Lecturer: Here is the problem. A model of a cobalt line with highly resistive grain boundaries runs from x = 0 to x = L = 10 µm. It is held at uniform temperature and carries a fixed current density J = 1.0 × 10¹⁰ A/m² along +x, so x = 0 is the anode end and x = L the cathode end. Atoms move along x, and both ends block them. The line consists of whole periods of length d, each with one grain and one boundary that spans the cross-section. Line A has d = 20 nm and line B has d = 5 nm. The material parameters are all assumed, so the results belong to the model:

resistivity of a grain, ρ₀ = 60 Ω·nm
added resistance times area of one boundary, γ = 2000 Ω·nm²
Fermi wavenumber, k_F = 14 nm⁻¹
transport cross-section of a migrating atom, S = 0.01 nm²
direct valence of that atom, Z_d = 2
atomic volume, V_a = 0.011 nm³

(a) Derive the mean electromigration force on a migrating atom. (b) Find the resistivity and the grain size at which it reverses. (c) Evaluate it in both lines. (d) Find the stress difference between the ends once the flow of atoms has stopped.

Student: Why should it reverse at all? The electrons run toward the anode in both lines, and they push the atoms along.

Lecturer: There are two forces. Take e > 0 as the elementary charge and count forces positive along +x. The local field E exerts the direct force Z_d eE, toward the cathode. The electrons that scatter off the atom exert the wind force F_w.

For the wind, take a degenerate gas of free electrons of mass m, scattered elastically by a spherically symmetric atom. The current is a rigid shift of the Fermi sphere by a wavenumber q along x, and we work to first order in q. We also take k_F, S and Z_d to be independent of d and the same everywhere, boundaries included.

Student: Then I expect a weaker wind in the more resistive line, because the boundaries slow the electrons.

Lecturer: Calculate it. The unshifted sphere carries no current and exerts no net force, so we need the shell that the shift creates. At an angle θ from +x, the Fermi surface moves outward by q cos θ. With both spins there are 2/(2π)³ states per unit volume of real space and of k-space. The electron density in the ring between θ and θ + dθ therefore changes by

dn = [2/(2π)³] (2πk_F² sin θ dθ)(q cos θ).

The integral of cos²θ sin θ from 0 to π is 2/3, which gives

∫ cos θ dn = k_F² q/(3π²).

These electrons have speed v_F = ħk_F/m and charge −e, so

J = −e v_F ∫ cos θ dn.

The transport cross-section is defined so that a beam of density dn, speed v_F and momentum ħk_F per electron exerts a force ħk_F v_F S dn along its own direction. Adding the x components,

F_w = ħk_F v_F S ∫ cos θ dn.

The same integral stands in both expressions. Eliminating it leaves

F_w = −eKJ, with K = ħk_F S/e². (1)

K is a positive constant with the unit of a resistivity. At fixed J, the wind is the same in both lines.

Student: Then the boundaries have dropped out of the problem.

Lecturer: They enter through the field. Treat each boundary as a layer of thickness w and resistivity ρ₀ + γ/w, and let w → 0 at the end. Charge conservation makes J the same at every x, so Ohm's law gives the voltage across one period as

J[ρ₀(d − w) + (ρ₀ + γ/w)w] = J(ρ₀d + γ).

Dividing by d gives the mean field ⟨E⟩ = ρJ, where the resistivity of the line is

ρ = ρ₀ + γ/d. (2)

Now average the direct force over a period and add the wind:

⟨F⟩ = eJ(Z_d ρ − K). (3)

The effective valence Z* is defined by ⟨F⟩ = Z*e⟨E⟩, so

Z* = Z_d − K/ρ. (4)

That answers (a).

Student: But the wind term in (4) falls as 1/ρ. That is the weakening I asked for.

Lecturer: It is the wind per unit field. If you hold ⟨E⟩ fixed, the current falls as 1/ρ and the wind falls with it. We hold J fixed, so the wind stays constant while the direct force grows in proportion to ρ. Either way the force passes through zero at

ρ_c = K/Z_d. (5)

Below ρ_c it points toward the anode, and above ρ_c toward the cathode. Since J multiplies the whole of (3), changing the current does not move this zero.

For (b), insert the data:

K = (4108 Ω)(14 nm⁻¹)(0.01 nm²) = 575 Ω·nm,

ρ_c = K/Z_d = 288 Ω·nm.

By (2), ρ exceeds ρ₀ at every grain size, so a reversal requires ρ_c > ρ₀. Our data meet that condition, and the grain size at reversal is

d_c = γ/(ρ_c − ρ₀) = (2000 Ω·nm²)/(228 Ω·nm) = 8.79 nm.

Student: That lies between the two grain sizes. So the same current drives the atoms in opposite directions?

Lecturer: Yes, and that is (c). In (3), A/m² times Ω·m is V/m, and a charge times V/m is a force in newtons. The wind is F_w = −9.21 × 10⁻¹⁶ N in both lines.

Line A has ρ = 160 Ω·nm and Z* = −1.59. Its mean force is

⟨F⟩ = e × (−2550 V/m) = −4.09 × 10⁻¹⁶ N, toward the anode.

Line B has ρ = 460 Ω·nm and Z* = 0.750. Its mean force is

⟨F⟩ = e × (3450 V/m) = 5.53 × 10⁻¹⁶ N, toward the cathode.

Student: I don't trust that average. An atom inside a grain feels the field ρ₀J, whatever the grain size. Its force should point toward the anode even in line B.

Lecturer: It does. Inside a grain the force is F_g = eJ(Z_d ρ₀ − K) = −7.29 × 10⁻¹⁶ N in both lines. Part (d) shows why the average nevertheless decides which end is pulled into tension.

Let σ be the hydrostatic stress, positive in tension, and take the chemical potential of an atom to be μ = μ₀ − V_a σ with μ₀ constant. Take the atomic flux to be a positive mobility times the total force, F − dμ/dx, where F is the local electromigration force. When the flow has stopped, the total force vanishes at every x:

F + V_a dσ/dx = 0.

The mobility has dropped out, so it may differ between grain and boundary. Integrating over the whole periods that make up the line gives

σ(L) − σ(0) = −(1/V_a) ∫ F dx = −⟨F⟩L/V_a. (6)

A newton times a metre per cubic metre is a pascal. With L/V_a = 9.09 × 10²³ m⁻², the difference is 372 MPa in line A and −502 MPa in line B. The cathode end is the more tensile one in A, and the anode end in B.

Student: And at d = d_c the stress is uniform?

Lecturer: The two ends have equal stress, but the profile is a sawtooth. Across each grain the stress rises by −F_g d_c/V_a. The expression for d_c gives (K − Z_d ρ₀)d_c = Z_d γ, so this rise is

eJZ_d γ/V_a = 0.583 MPa.

Across each boundary the voltage drops by Jγ, the direct force does the work Z_d eJγ, and the stress falls by the same amount that it rose. Nothing accumulates from one period to the next.

Student: The reversal in line B still hangs on the cross-section you assumed.

Lecturer: It does, through (1) and (5). Doubling S doubles K and raises ρ_c to 575 Ω·nm. Then d_c falls to 3.88 nm, below both grain sizes, and both lines are driven toward the anode. With the data as stated, the mean force in the model line reverses at ρ_c = K/Z_d = 288 Ω·nm, which it reaches at a grain size of 8.79 nm.

Equations (2) and (3) give the mean force at any grain size, plotted here as ⟨F⟩/e against d at J = 1.0 × 10¹⁰ A/m², for the assumed S and for twice that value, with the other parameters unchanged. With the assumed S the force crosses zero at d_c, between line B, where it is positive and points toward the cathode, and line A, where it is negative and points toward the anode. Doubling S shifts the whole curve down and moves the zero to 3.88 nm, so the force is then negative in both lines.

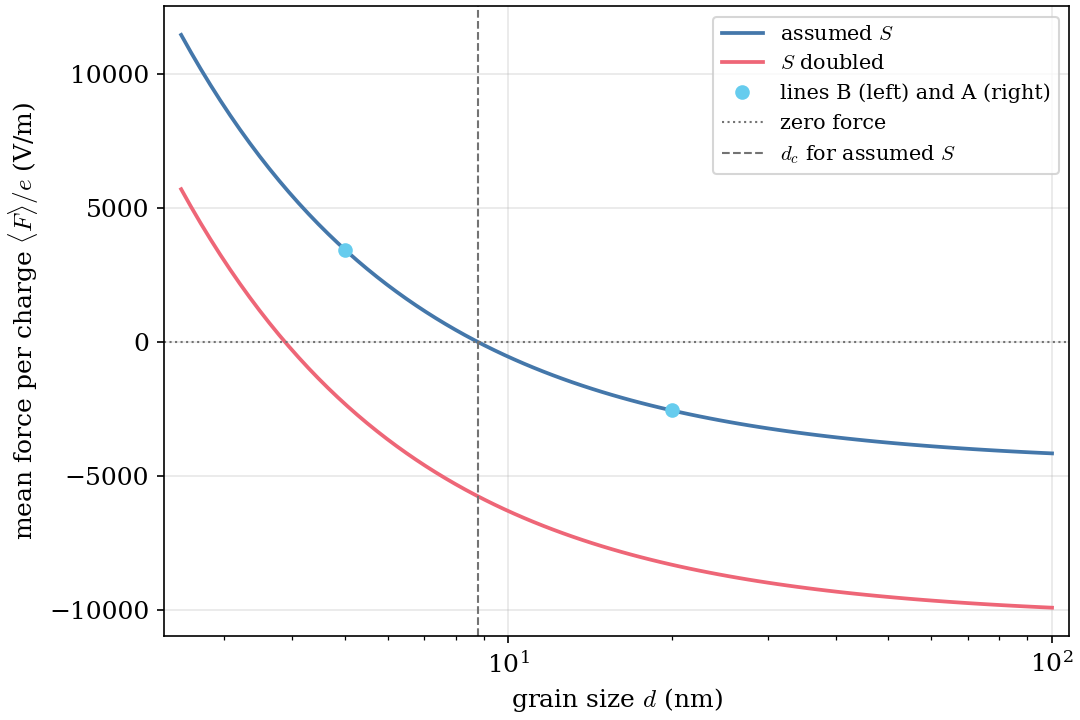

